# The unlabelled Fermi momentum

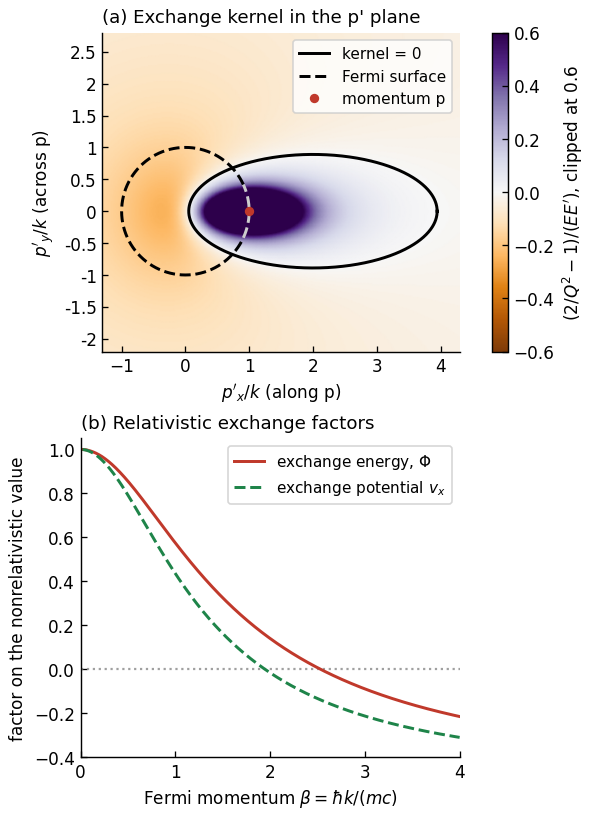

## Exercise

A uniform, unpolarised electron gas at zero temperature is treated with exchange only, to first order in $e^2$, including the Coulomb force and retarded transverse photons. Panel (a) shows the exchange kernel between an electron at $\mathbf p$ on the Fermi surface and one at $\mathbf p'$. Positive kernel values lower the energy. With momenta in units of $mc$ and energies in units of $mc^2$,

$$Q^2=2(EE'-\mathbf p\cdot\mathbf p'-1),\qquad E=\sqrt{1+p^2}.$$

Panel (a) was drawn for a single value of $\beta=\hbar k/(mc)$, where $k$ is the Fermi wave number.

1. Determine $\beta$ from the solid contour. Which of its dimensions gives the more precise result?
2. A few electrons are added to this gas, together with their neutralising background. How does the exchange energy per volume respond to first order? Relate your answer to the colours inside the dashed circle.

## Solution

**1.** The kernel vanishes where $Q^2=2$, so $EE'-\mathbf p\cdot\mathbf p'=2$. Write $x=p'_x/k$, $y=p'_y/k$ and $\eta=\sqrt{1+\beta^2}$. Then

$$\eta\sqrt{1+\beta^2(x^2+y^2)}=2+\beta^2x.$$

Squaring and collecting terms gives an ellipse:

$$(x-2)^2+\eta^2y^2=\frac{3\eta^2}{\beta^2}.$$

Its centre is at $x=2$ for every density, so the position of the centre carries no information. The semi-axes do:

$$h=\frac{\sqrt3}{\beta}\ \text{(across p)},\qquad w=\sqrt3\,\sqrt{1+\frac1{\beta^2}}\ \text{(along p)}.$$

The top of the contour lies at $h\approx0.9$, so $\beta\approx1.732/0.9\approx1.9$. As a check, this value gives $w\approx1.96$, which places the tips near $x=0.04$ and $x=3.96$, as drawn.

The height is the better gauge. A reading error of 0.02 shifts $\beta$ by about 0.04 if made in $h$, but by about 0.09 if made in $w$, because $w$ levels off towards $\sqrt3$ at high density.

**2.** The response is the exchange potential, $v_x=d\varepsilon/dn$, with $\varepsilon$ the exchange energy per volume and $n$ the density. Go to $\beta\approx1.9$ in panel (b) and follow the dashed green curve: within reading accuracy it is crossing zero. To first order, the exchange energy per volume does not change.

Panel (a) shows how this happens. New electrons enter at the Fermi surface, so $v_x$ is proportional to minus the kernel integrated over the Fermi sphere. The violet region near $\mathbf p$ is strong but small; the orange region is weak but fills most of the sphere. Rotating the picture about the $\mathbf p$ axis gives off-axis points more volume, and the two contributions cancel.

The red curve is still positive here, so the total exchange energy remains negative. At all lower densities $v_x$ was negative, and each added electron lowered $\varepsilon$; beyond the crossing, each one raises it. The gas in panel (a) therefore sits at the minimum of $\varepsilon(n)$.